Optimum width of a model copper line at 30 nm pitch

Problem

I consider a plane array of parallel model copper lines of rectangular cross-section, with width w, height h and pitch p = 30 nm. The gap between neighbours is p − w, so 0 < w < p. The metal fills the cross-section and has the resistivity

ρ(w) = ρ₀(1 + q/w),

with the assumed parameters ρ₀ = 20 Ω·nm and q = 20 nm. I also assume a height h = 60 nm and a relative permittivity k = 3 in the gaps. The vacuum permittivity is ε₀ = 8.854 pF/m. While w varies, p, h, k, ρ₀ and q stay fixed.

I define the capacitance of a line as that of two parallel-plate capacitors, formed by its sidewalls and its two neighbours, which are held at ground. The line has length L = 20 µm and no inductance or leakage. An ideal voltage source drives one end, and the other end is open. All results belong to this model.

I want to find:
(a) the width w* that minimises rc, where r and c are the resistance and capacitance per unit length;
(b) the range of the optimum line fraction w*/p as q/p varies;
(c) r, c and the Elmore delay at w*, compared with their values at w = p/2;
(d) the widths for which the delay is within 1% of its minimum.

Solution

(a) The conducting area is wh, and each sidewall faces its neighbour across p − w. Hence

r = ρ(w)/(wh) = ρ₀(w + q)/(w²h),
c = 2kε₀h/(p − w).

The height cancels in the product:

rc = 2kε₀ρ₀ f(w), with f(w) = (w + q)/[w²(p − w)].

The prefactor has the unit (F/m)(Ω·m) = s and f is an inverse area, so rc is a time per length squared. Since f is positive, I can minimise its logarithm:

d(ln f)/dw = 1/(w + q) − 2/w + 1/(p − w) = N(w)/[w(w + q)(p − w)],

where

N(w) = w(p − w) − 2(w + q)(p − w) + w(w + q) = 2w² + (3q − p)w − 2pq.

The denominator is positive for 0 < w < p, so the slope has the sign of N. The two roots of N have the product −pq, so one is negative and one is positive. Because N(0) = −2pq < 0 and N(p) = p(p + q) > 0, the positive root lies between 0 and p. The function f falls up to that root and rises beyond it, which makes it the minimum:

w* = [p − 3q + √((p − 3q)² + 16pq)]/4.

The data give p − 3q = -30 nm and 16pq = 9600 nm². The square root is 102.5 nm, and

w* = 18.1 nm, p − w* = 11.9 nm, w*/p = 0.604.

(b) I write x = w*/p and u = q/p. The values N(p/2) = −pq/2 < 0 and N(2p/3) = 2p²/9 > 0 place x between 1/2 and 2/3 for q > 0. Solving N = 0 for u gives

u = x(2x − 1)/(2 − 3x),
du/dx = 2(3x − 1)(1 − x)/(2 − 3x)².

On this interval the derivative is positive, and u runs from 0 at x = 1/2 to infinity as x → 2/3. The optimum fraction therefore rises monotonically from 1/2 for small q/p to 2/3 for large q/p. My line has u = 0.667.

(c) I define the Elmore delay τ as the first moment of the impulse response at the open end. Let z be the distance from the source and s the Laplace variable. Voltage and current obey dV/dz = −rI and dI/dz = −scV, so d²V/dz² = s·rc·V. With I = 0 at z = L, the voltage is proportional to cosh[(L − z)√(s·rc)], and the transfer function is

H(s) = V(L)/V(0) = 1/cosh[L√(s·rc)] = 1 − s·rcL²/2 + …

The first moment is −dH/ds at s = 0, so τ = rcL²/2. At fixed L, the width w* minimises the delay as well. At that width,

ρ = (20 Ω·nm)(1 + 20 nm/18.1 nm) = 42.1 Ω·nm,
r = (42.1 Ω·nm)/(18.1 nm × 60 nm) = 38.7 Ω/µm,
c = 2 × 3 × (8.854 pF/m) × (60 nm/11.9 nm) = 0.268 fF/µm.

Since 1 Ω × 1 fF = 1 fs, the product is rc = 10.4 fs/µm², and

τ = (10.4 fs/µm²)(20 µm)²/2 = 2.08 ps.

At w = p/2 = 15 nm the same formulas give r = 51.9 Ω/µm, c = 0.213 fF/µm and τ = 2.20 ps. Widening the line from p/2 to w* multiplies r by 0.747 and c by 1.26, which lowers the delay by 5.8%. This percentage equals 100[1 − f(w*)/f(p/2)], so it is independent of ρ₀, k, h and L.

(d) The limits of the window satisfy

f(w)/f(w*) = 1.01.

Since f is monotonic on each side of w* and diverges at w = 0 and w = p, there is one solution on each side. Solving numerically, I obtain

16.8 nm ≤ w ≤ 19.4 nm.

Both limiting widths from (b) lie outside this window. The delay exceeds its minimum by 6.1% at p/2 = 15 nm and by 2.3% at 2p/3 = 20 nm.

The window of part (d) can be read from the plot of the delay τ = kε₀ρ₀L²f(w) against w, with p = 30 nm, q = 20 nm, ρ₀ = 20 Ω·nm, k = 3 and L = 20 µm held fixed. The curve has its minimum of 2.08 ps at w* = 18.1 nm and crosses the horizontal line, drawn 1% higher, at 16.8 nm and 19.4 nm. The points at p/2 and 2p/3 both lie above this line, one on each side of the window.

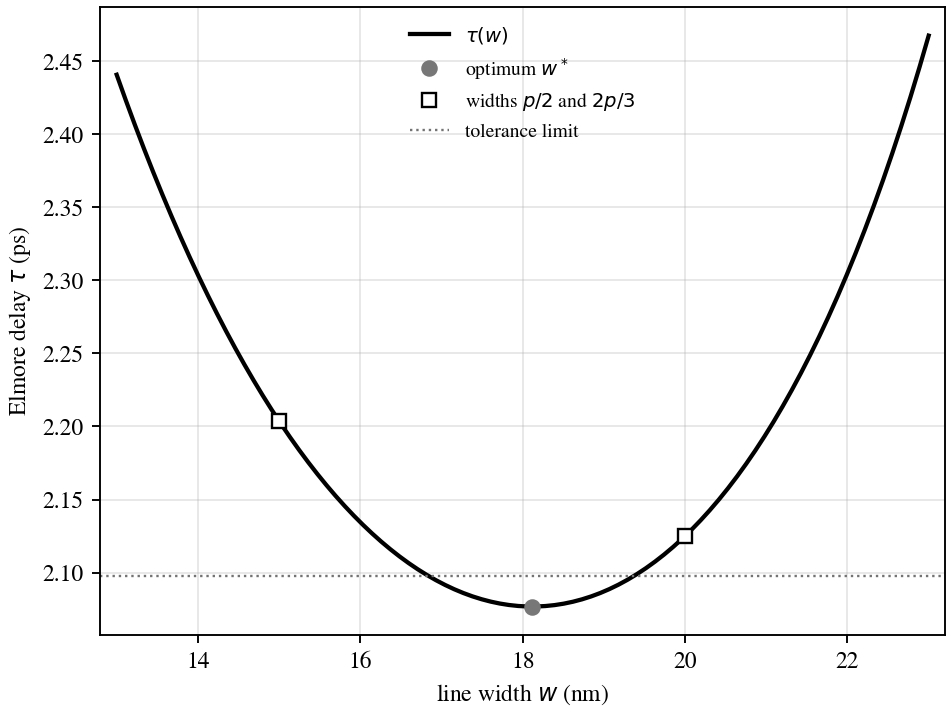

